# Bloch–Grüneisen exponents of the nitride electron gas

A two-dimensional electron gas with Fermi wave number $k_F$, scattered by three-dimensional acoustic phonons of velocity $v$, has the Bloch–Grüneisen temperature

$$T_{BG}=\frac{2\hbar v k_F}{k_B}.$$

At this temperature the thermal phonon wave number $k_BT/\hbar v$ equals the diameter of the Fermi circle. We derive the phonon-limited inverse mobility as a single integral over phonon wave vectors. Its limit for $T\to0$ gives four power laws and their coefficients.

## 1. Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The $z$ axis is the wurtzite $c$ axis and is normal to the interface. A phonon has wave vector $\mathbf Q=(\mathbf q,q_z)$, with $q=Q\sin\theta$ and $q_z=Q\cos\theta$.

**P1. Electrons.** One subband of one valley is kept, with spin degeneracy 2 and given sheet density $n_s$. The states are plane waves in an area $A$, multiplied by an envelope $\chi(z)$, with energy $E_k=\hbar^2k^2/2m$. Hence $k_F^2=2\pi n_s$, $v_F=\hbar k_F/m$, $E_F=\hbar^2k_F^2/2m$, and the density of states per area is $m/\pi\hbar^2$. The envelope has the Fang–Howard form

$$\chi^2(z)=\tfrac12 b^3z^2e^{-bz}\quad(z>0),\qquad \chi=0\quad(z<0).$$

**P2. Phonons.** Barrier and channel form one elastically isotropic continuum of volume $V$ and mass density $\rho$. It has one longitudinal branch (L) and two transverse branches, with $\omega=v_\lambda Q$. The phonons are in equilibrium at temperature $T$:

$$N(x)=\frac1{e^x-1},\qquad x=\frac{\hbar\omega}{k_BT}.$$

**P3. Coupling.** A displacement field $\mathbf u$ with strain $S_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ acts on an electron in two ways. It shifts the band edge by $\Xi\,\nabla\cdot\mathbf u$, where $\Xi$ is the deformation potential. It also creates the wurtzite piezoelectric polarisation

$$P_x=2e_{15}S_{xz},\qquad P_y=2e_{15}S_{yz},\qquad P_z=e_{31}(S_{xx}+S_{yy})+e_{33}S_{zz}.$$

The piezoelectric constants are uniform. The electric field follows from electrostatics with a uniform, isotropic lattice dielectric constant $\kappa$.

**P4. Screening.** Two cases are treated. "Unscreened" means that the electrons feel the potentials of P3 unchanged. "Screened" means that the gas responds to them statically, in the random-phase approximation.

**P5. Transport.** One-phonon transition rates follow from the golden rule. The electron distribution is taken to be a Fermi function $f$ at the lattice temperature, displaced by a drift velocity $\mathbf v_d$:

$$f_{\mathbf k}=f\big(E_{\mathbf k-m\mathbf v_d/\hbar}\big).$$

The phonon-limited mobility $\mu$ is defined by balancing the electric force against the phonon drag, to first order in $\mathbf v_d$.

**P6. Slow sound.** We work to leading order in $v/v_F$, at fixed $T/T_{BG}$ and fixed direction of $\mathbf Q$. Since

$$\frac{k_BT}{E_F}=4\,\frac{v}{v_F}\,\frac{T}{T_{BG}},\qquad \frac{\omega}{v_Fq}=\frac{v}{v_F\sin\theta},$$

the gas is degenerate in this limit, and the lattice potential is slow on the electronic time scale $1/v_Fq$. The ratio $\hbar\omega/k_BT$ is kept in full.

## 2. Coupling to one phonon

The absorption part of the quantised displacement of one mode is

$$\mathbf u=u_0\,\hat{\mathbf u}\,e^{i\mathbf Q\cdot\mathbf r},\qquad u_0^2=\frac{\hbar}{2\rho Vv_\lambda Q},$$

with unit polarisation vector $\hat{\mathbf u}$. The strain amplitude is $S_{ij}=\tfrac i2Qu_0(\hat Q_i\hat u_j+\hat Q_j\hat u_i)$.

**Deformation term.** The divergence is $iQu_0\,\hat{\mathbf Q}\cdot\hat{\mathbf u}$. The energy amplitude is therefore $i\Xi Qu_0$ for the L branch and zero for the transverse branches.

**Piezoelectric term.** The relations of P3 are invariant under rotations about $z$, so choose $\hat{\mathbf Q}=(\sin\theta,0,\cos\theta)$. Define $p_\lambda(\theta)$ by $\hat{\mathbf Q}\cdot\mathbf P=iQu_0\,p_\lambda(\theta)$.

- For $\hat{\mathbf u}=\hat{\mathbf Q}$, the strains $(S_{xx},S_{zz},2S_{xz})$ are $iQu_0\,(\sin^2\theta,\ \cos^2\theta,\ 2\sin\theta\cos\theta)$.
- For $\hat{\mathbf u}=(-\cos\theta,0,\sin\theta)$, called branch T, they are $iQu_0\,(-\sin\theta\cos\theta,\ \sin\theta\cos\theta,\ \sin^2\theta-\cos^2\theta)$.
- For $\hat{\mathbf u}$ along $y$, the polarisation is along $y$. Then $\hat{\mathbf Q}\cdot\mathbf P=0$, and this branch drops out.

Inserting the strains into $P_x\sin\theta+P_z\cos\theta$ gives

$$p_L=e_{33}\cos^3\theta+e_a\sin^2\theta\cos\theta,\qquad p_T=e_b\sin\theta\cos^2\theta+e_{15}\sin^3\theta,\tag{1}$$

with $e_a=e_{31}+2e_{15}$ and $e_b=e_{33}-e_{31}-e_{15}$.

Gauss's law, $\nabla\cdot(-\kappa\varepsilon_0\nabla\Phi+\mathbf P)=0$, becomes $\kappa\varepsilon_0Q^2\Phi+i\mathbf Q\cdot\mathbf P=0$. Thus $\Phi=p_\lambda u_0/\kappa\varepsilon_0$, and the electron energy amplitude is $-e\,p_\lambda u_0/\kappa\varepsilon_0$.

This amplitude is real, while the deformation amplitude is imaginary. The squared modulus of their sum has no cross term. There are therefore three additive channels: deformation (D), longitudinal piezoelectric (PL) and transverse piezoelectric (PT). For each,

$$|M|^2=\frac{\hbar\,C}{2\rho Vv_\lambda Q},\qquad C_D=\Xi^2Q^2,\qquad C_{P\lambda}=\left(\frac{e\,p_\lambda(\theta)}{\kappa\varepsilon_0}\right)^2.\tag{2}$$

So $|M|^2\propto Q$ for deformation coupling and $|M|^2\propto1/Q$ for piezoelectric coupling. Below, $v$ is the sound velocity of the channel in question.

## 3. Form factors and screening

The in-plane integral of the matrix element takes $\mathbf k$ to $\mathbf k+\mathbf q$. The integral over $z$ multiplies $M$ by

$$I(q_z)=\int\chi^2e^{iq_zz}\,dz=\Big(1-\frac{iq_z}{b}\Big)^{-3},\qquad |I|^2=\Big(1+\frac{q_z^2}{b^2}\Big)^{-3}.\tag{3}$$

A density wave of amplitude $\delta n$ in a plane at $z'$ gives an electron at $z$ the energy $e^2\delta n\,e^{-q|z-z'|}/2\kappa\varepsilon_0q$. Averaging both coordinates over $\chi^2$ gives $e^2F(q)\,\delta n/2\kappa\varepsilon_0q$, where

$$F(q)=\iint\chi^2(z)\chi^2(z')e^{-q|z-z'|}\,dz\,dz'=\frac{8+9q/b+3q^2/b^2}{8(1+q/b)^3}.$$

The double integral shows that $F(0)=1$ and that $F$ is positive and decreasing.

The static Lindhard function of a degenerate parabolic two-dimensional gas equals the density of states for $q\le2k_F$. The response to a total potential energy $U$ is then $\delta n=-(m/\pi\hbar^2)U$. Self-consistency requires

$$U=MI-\frac{e^2F(q)}{2\kappa\varepsilon_0q}\,\frac{m}{\pi\hbar^2}\,U.$$

Hence $U=MI/\epsilon(q)$, with

$$\epsilon(q)=1+\frac{q_sF(q)}{q},\qquad q_s=\frac{me^2}{2\pi\kappa\varepsilon_0\hbar^2}.\tag{4}$$

Both couplings enter as a potential energy in the same subband, so both are divided by the same $\epsilon$. The unscreened case is obtained by setting $\epsilon=1$.

## 4. Drag force

Emission takes $\mathbf k+\mathbf q$ to $\mathbf k$, and absorption does the reverse. The net emission rate into one mode, with a factor 2 for spin, is

$$W=\frac{2\pi}{\hbar}|U|^2\;2\sum_{\mathbf k}B\;\delta(E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega),$$

$$B=(N+1)f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})-Nf_{\mathbf k}(1-f_{\mathbf k+\mathbf q}).$$

On the energy shell, the arguments of the two displaced Fermi functions differ by $\Delta=\hbar\omega-\hbar\mathbf q\cdot\mathbf v_d$. Write $N'=N(\Delta/k_BT)$. Substitution of the Fermi function verifies the identities

$$f(E+\Delta)[1-f(E)]=N'\,[f(E)-f(E+\Delta)],$$

$$f(E)[1-f(E+\Delta)]=(N'+1)\,[f(E)-f(E+\Delta)].$$

Since $(N+1)N'-N(N'+1)=N'-N$, they give

$$B=(N'-N)(f_{\mathbf k}-f_{\mathbf k+\mathbf q}).$$

This vanishes at $\mathbf v_d=0$, as detailed balance requires. Using $dN/dx=-N(N+1)$, we have to first order

$$N'-N=N(N+1)\,\frac{\hbar\mathbf q\cdot\mathbf v_d}{k_BT}.$$

The remaining factor of $B$ can then be taken at $\mathbf v_d=0$. Define the electron–hole phase space per area,

$$\Lambda(q,\omega)=\frac2A\sum_{\mathbf k}\big[f(E_{\mathbf k})-f(E_{\mathbf k+\mathbf q})\big]\,\delta(E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega).\tag{5}$$

Each net emission removes the momentum $\hbar\mathbf q$ from the gas. The drag force per area is

$$-\frac1A\sum_{\mathbf Q}\hbar\mathbf q\,W=-\frac{2\pi\hbar}{k_BT}\sum_{\mathbf Q}\mathbf q\,(\mathbf q\cdot\mathbf v_d)\,|U|^2\Lambda\,N(N+1).$$

The factors $|U|^2$, $\Lambda$ and $N$ do not depend on the azimuth of $\mathbf q$. The azimuthal average therefore replaces $\mathbf q(\mathbf q\cdot\mathbf v_d)$ by $\tfrac12q^2\mathbf v_d$.

In the steady state, the drag and the electric force per area $-n_se\boldsymbol{\mathcal E}$ sum to zero. With $\mathbf v_d=-\mu\boldsymbol{\mathcal E}$,

$$\frac1\mu=\frac{\pi\hbar}{n_se\,k_BT}\sum_{\mathbf Q}q^2\,\frac{|M|^2|I|^2}{\epsilon^2}\,\Lambda\,N(N+1).\tag{6}$$

Forces add, so the inverse mobilities of the three channels add.

## 5. Electron–hole phase space

Let $\phi$ be the angle between $\mathbf k$ and $\mathbf q$. In (5), replace

$$\frac2A\sum_{\mathbf k}\to\frac{m}{\pi\hbar^2}\int dE\int_0^{2\pi}\frac{d\phi}{2\pi}.$$

**Energy integral.** On the shell the occupation factor is $f(E)-f(E+\hbar\omega)$. It is the difference of two unit steps displaced by $\hbar\omega$, so its integral is $\hbar\omega$. It is concentrated within about $k_BT+\hbar\omega$ of $E_F$. By P6 we may set $k=k_F$ in the angular integral.

**Angular integral.** The argument of the delta function is

$$\frac{\hbar^2k_Fq}{m}\cos\phi+\frac{\hbar^2q^2}{2m}-\hbar\omega .$$

It vanishes at $\cos\phi_0=-q/2k_F+\omega/v_Fq$, which by P6 reduces to $-q/2k_F$. There are two roots for $q<2k_F$ and none for $q>2k_F$. Each root contributes $m/(\hbar^2k_Fq\,|\sin\phi_0|)$ to the integral over $\phi$.

Multiplying the factors,

$$\Lambda=\frac{m}{\pi\hbar^2}\cdot\hbar\omega\cdot\frac{m}{\pi\hbar^2k_Fq\,|\sin\phi_0|}=\frac{m^2\omega}{\pi^2\hbar^3k_Fq\sqrt{1-q^2/4k_F^2}}\qquad(q<2k_F).\tag{7}$$

The restriction $q<2k_F$ is also the range in which (4) was obtained.

## 6. The mobility integral

In (6), replace

$$\sum_{\mathbf Q}\to\frac{V}{4\pi^2}\int Q^2\,dQ\int_0^\pi\sin\theta\,d\theta .$$

Insert (2) and (7), using $\omega/q=v/\sin\theta$. The volume and the explicit sound velocity cancel. The powers of $Q$ combine as $Q^2\cdot Q^2\cdot Q^{-1}=Q^3$, and those of $\sin\theta$ as $\sin\theta\cdot\sin^2\theta/\sin\theta=\sin^2\theta$.

The constant in front is $m^2/(8\pi^3n_se\rho\hbar k_F\,k_BT)$. With $n_s=k_F^2/2\pi$, each channel gives

$$\frac1\mu=\frac{K}{k_BT}\int_0^\pi d\theta\,\sin^2\theta\int_0^\infty dQ\;Q^3\,C\,N(N+1)\,G,\qquad K=\frac{m^2}{4\pi^2e\rho\hbar k_F^3}.\tag{8}$$

Here

$$G=\frac{|I(q_z)|^2}{\epsilon(q)^2\sqrt{1-q^2/4k_F^2}}\quad(q<2k_F),\qquad G=0\quad(q>2k_F).$$

## 7. The low-temperature limit

Put $Q=Q_{th}x$ with $Q_{th}=k_BT/\hbar v$. Besides $T_{BG}$, the function $G$ contains two temperature scales,

$$T_b=\frac{\hbar vb}{k_B},\qquad T_s=\frac{\hbar vq_s}{k_B}.$$

Its arguments are

$$\frac{q}{2k_F}=\frac{T}{T_{BG}}\,x\sin\theta,\qquad \frac{(q,\,q_z)}{b}=\frac{T}{T_b}\,x\,(\sin\theta,\cos\theta),\qquad \frac{q}{q_s}=\frac{T}{T_s}\,x\sin\theta .$$

Let $T\to0$ at fixed $x$ and $\theta$. The square root, $|I|^2$ and $F$ tend to 1. With screening, $1/\epsilon=q/(q+q_sF)$ approaches $q/q_s$. Hence

$$G\simeq1\quad\text{(unscreened)},\qquad G\simeq\Big(\frac{Q_{th}}{q_s}\Big)^2x^2\sin^2\theta\quad\text{(screened)}.\tag{9}$$

**The limit may be taken under the integral.** Split the range at $q=k_F$.

- For $q\le k_F$, the square root is at least $\sqrt3/2$ and $|I|\le1$. With screening, also $1/\epsilon\le q/[q_sF(k_F)]$. So $G$ is bounded by a constant times its form (9). The integrand with that form is integrable, and dominated convergence applies.
- For $k_F<q<2k_F$, we have $x>T_{BG}/2T$, and the singularity at $q=2k_F$ is integrable. This part is bounded by a power of $T$ times $e^{-T_{BG}/2T}$. It vanishes faster than any power of $T$.

With (9), the integral (8) factorises into a radial and an angular part.

**Radial integrals.** Integrate by parts and expand $N=\sum_{l\ge1}e^{-lx}$. For integer $j\ge2$,

$$J_j=\int_0^\infty x^jN(N+1)\,dx=j\int_0^\infty x^{j-1}N\,dx=j\sum_{l\ge1}\frac{(j-1)!}{l^j}=j!\,\zeta(j),\tag{10}$$

where $\zeta$ is the Riemann zeta function.

**Angular integrals.** For non-negative integers $r$ and $t$, with $(-1)!!=1$,

$$\int_0^\pi\sin^{2r}\theta\,\cos^{2t}\theta\,d\theta=\pi\,\frac{(2r-1)!!\,(2t-1)!!}{(2r+2t)!!}.$$

The deformation channel needs $\int_0^\pi\sin^2\theta\,d\theta=\pi/2$ and $\int_0^\pi\sin^4\theta\,d\theta=3\pi/8$. The piezoelectric channels need $a_{\lambda j}=\int_0^\pi p_\lambda^2\sin^j\theta\,d\theta$ for $j=2$ and $4$. Squaring (1) and integrating term by term,

$$a_{L2}=\frac{\pi}{128}\big(5e_{33}^2+6e_{33}e_a+5e_a^2\big),\qquad a_{L4}=\frac{\pi}{256}\big(3e_{33}^2+6e_{33}e_a+7e_a^2\big),$$

$$a_{T2}=\frac{\pi}{128}\big(3e_b^2+10e_be_{15}+35e_{15}^2\big),\qquad a_{T4}=\frac{\pi}{256}\big(3e_b^2+14e_be_{15}+63e_{15}^2\big).$$

Each is positive unless $p_\lambda$ vanishes identically.

**Unscreened laws.** For piezoelectric coupling, $C$ is independent of $Q$, and the radial integral is $Q_{th}^4J_3$. For deformation coupling, the extra $Q^2$ makes it $Q_{th}^6J_5$. With the factor $1/k_BT$ in (8),

$$\boxed{\frac1{\mu_{P\lambda}}=K\Big(\frac{e}{\kappa\varepsilon_0}\Big)^2a_{\lambda2}\;3!\,\zeta(3)\,\frac{(k_BT)^3}{(\hbar v_\lambda)^4}}\tag{11}$$

$$\boxed{\frac1{\mu_D}=K\,\Xi^2\,\frac{\pi}{2}\;5!\,\zeta(5)\,\frac{(k_BT)^5}{(\hbar v_L)^6}}\tag{12}$$

**Screened laws.** By (9), screening supplies the factor $(Q_{th}/q_s)^2$. It also turns $J_j$ into $J_{j+2}$ and $\sin^2\theta$ into $\sin^4\theta$:

$$\boxed{\frac1{\mu_{P\lambda}}=K\Big(\frac{e}{\kappa\varepsilon_0}\Big)^2a_{\lambda4}\;5!\,\zeta(5)\,\frac{(k_BT)^5}{q_s^2(\hbar v_\lambda)^6}}\tag{13}$$

$$\boxed{\frac1{\mu_D}=K\,\Xi^2\,\frac{3\pi}{8}\;7!\,\zeta(7)\,\frac{(k_BT)^7}{q_s^2(\hbar v_L)^8}}\tag{14}$$

The exponents can be traced to the factors of (6), with every phonon wave number proportional to $T$.

| Factor | Power of $T$ |
|---|---|
| Number of thermal phonon modes, $Q^3$ | $+3$ |
| Momentum weight, $q^2$ | $+2$ |
| Phase space, $\Lambda\propto\omega/q$ | $0$ |
| Linear response of the Bose factor, $1/k_BT$ | $-1$ |
| Squared coupling, piezoelectric or deformation | $-1$ or $+1$ |
| Screening, $(q/q_s)^2$, if present | $+2$ |

## 8. Range and consequences

**Range.** All four laws rest on P1–P6. Equations (11) and (12) require $T\ll T_{BG}$ and $T\ll T_b$. Equations (13) and (14) require $T\ll T_s$ in addition. Each scale is evaluated with the sound velocity of the channel.

For the law with exponent $j$, the radial weight is $x^jN(N+1)$. The mean phonon wave number under this weight is

$$\bar Q=Q_{th}\,\frac{J_{j+1}}{J_j}=(j+1)\,\frac{\zeta(j+1)}{\zeta(j)}\,Q_{th}.\tag{15}$$

The factor multiplying $Q_{th}$ is 3.60, 5.89 and 7.97 for $j=3$, 5 and 7. It is $\bar Q$ that has to be small compared with $2k_F$, $b$ and, for the screened laws, $q_s$.

**Weak screening.** Since $F\le1$, we have $\epsilon-1\le q_s/q$. If $q_s$ is far below both $2k_F$ and $b$, there is a window $T_s\ll T\ll T_{BG},T_b$ in which $\epsilon\to1$ at fixed $x$ and $\theta$. In that window the screened gas follows (11) and (12). The condition $T\ll T_{BG}$ alone therefore does not imply the raised exponents.

**Density and channel dependence.** The parameter $b$ has dropped out of (11)–(14), and $q_s$ does not depend on $n_s$. All four laws thus scale as $K\propto n_s^{-3/2}$. The ratio of the deformation term to a piezoelectric term is proportional to $T^2$, with or without screening. Piezoelectric scattering therefore dominates as $T\to0$.

**Local exponent.** At fixed $\mathbf Q$, temperature enters (8) through $N(N+1)/T=1/[4T\sinh^2(x/2)]$. The logarithmic derivative of this factor with respect to $T$ is $x\coth(x/2)-1$. Hence

$$s=\frac{d\ln(1/\mu)}{d\ln T}=\big\langle x\coth(x/2)\big\rangle-1,\tag{16}$$

where the average is weighted with the integrand of (8).

**Form for evaluation at finite temperature.** Use $Q\,dQ\,d\theta=dq\,dq_z$ and the symmetry $q_z\to-q_z$. The substitution $q=2k_F\sin\psi$ removes the square-root singularity:

$$\frac1\mu=\frac{2K(2k_F)^3}{k_BT}\int_0^{\pi/2}d\psi\,\frac{\sin^2\psi}{\epsilon(q)^2}\int_0^\infty dq_z\;C\,|I|^2\,N(N+1).\tag{17}$$

## 9. Illustration: an AlGaN/GaN gas

Take $n_s=$ 10¹³ cm⁻² and $T=$ 5 K.

The compiled values for wurtzite GaN are $C_{11}=$ 390 GPa and $C_{44}=$ 105 GPa (Oses 2018), and the room-temperature static dielectric constant along $c$, 10.4 (Ioffe Institute). The model takes the last as the isotropic $\kappa$ and sets $v_L=\sqrt{C_{11}/\rho}$ and $v_T=\sqrt{C_{44}/\rho}$. All three values are treated as independent of temperature.

The remaining parameters are assumed, so the results are those of the model:

- effective mass $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass;
- mass density $\rho=$ 6000 kg/m³;
- deformation potential $\Xi=$ 9 eV;
- piezoelectric constants $e_{33}=$ 0.7 C/m², $e_{31}=$ −0.4 C/m² and $e_{15}=$ −0.3 C/m²;
- envelope parameter $b=$ 1.2 nm⁻¹.

These give $k_F=$ 0.793 nm⁻¹, $E_F=$ 120 meV and $q_s=$ 0.727 nm⁻¹. The small parameters of P6 are $v_L/v_F=$ 0.018 and $k_BT/E_F=$ 0.0036.

| Branch | $v$ (m/s) | $T_{BG}$ (K) | $T_b$ (K) | $T_s$ (K) |
|---|---|---|---|---|
| L | 8060 | 97.6 | 73.9 | 44.8 |
| T | 4180 | 50.7 | 38.3 | 23.2 |

The next table compares the limiting laws (11)–(14) with the integral (17) at 5 K. The local exponent $s$ comes from (16).

| Channel | Limiting exponent | $1/\mu$, limiting law (V s/cm²) | $1/\mu$, integral (V s/cm²) | $s$ |
|---|---|---|---|---|
| PL, unscreened | 3 | 1.83 × 10⁻⁹ | 1.73 × 10⁻⁹ | 2.91 |
| PT, unscreened | 3 | 3.74 × 10⁻⁸ | 3.14 × 10⁻⁸ | 2.80 |
| D, unscreened | 5 | 2.81 × 10⁻⁹ | 2.62 × 10⁻⁹ | 4.91 |
| PL, screened | 5 | 2.58 × 10⁻¹⁰ | 1.82 × 10⁻¹⁰ | 4.44 |
| PT, screened | 5 | 1.76 × 10⁻⁸ | 7.55 × 10⁻⁹ | 4.05 |
| D, screened | 7 | 1.07 × 10⁻⁹ | 6.22 × 10⁻¹⁰ | 6.25 |

Screening raises each local exponent, but by less than 2. Each screened integral lies below its limiting law, and each screened exponent lies below its limiting value.

The screened law puts its weight at larger phonon wave numbers than the unscreened law, around $q_s$, where the full integrand has already fallen well below its limiting form. The figure shows this for the PT channel at 5 K and $n_s=$ 10¹³ cm⁻²: the integrand of (8), integrated over $\theta$, is plotted against $Q$ with the full $G$ and with its limit (9). Each pair of curves is divided by its law, (11) or (13), so that over all $Q$ the limiting curves have unit area, while the full ones have the areas 0.84 without screening and 0.43 with it.

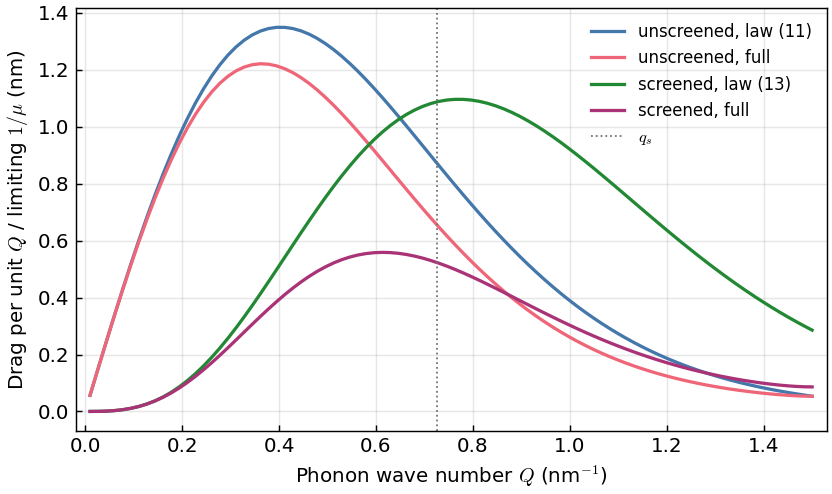

Equation (15) shows that the limit has not been reached. Although $T/T_{BG}$ is 0.051 for L and 0.099 for T, the screened laws have $\bar Q=$ 0.647 nm⁻¹ for D and 0.921 nm⁻¹ for PT. Both are within a factor of 2 of $q_s$, so $\bar Q\ll q_s$ is not met. On cooling to 0.05 K, the ratios of the screened integrals to their limiting laws become 1.001 for PL, 1.003 for PT and 1.002 for D.

At 5 K the transverse piezoelectric channel is the largest of the three and supplies 90 % of the screened drag. The sum of the three screened channels gives the model a phonon-limited mobility of $\mu=$ 1.2 × 10⁸ cm²/(V s), with a local exponent $s=$ 4.2.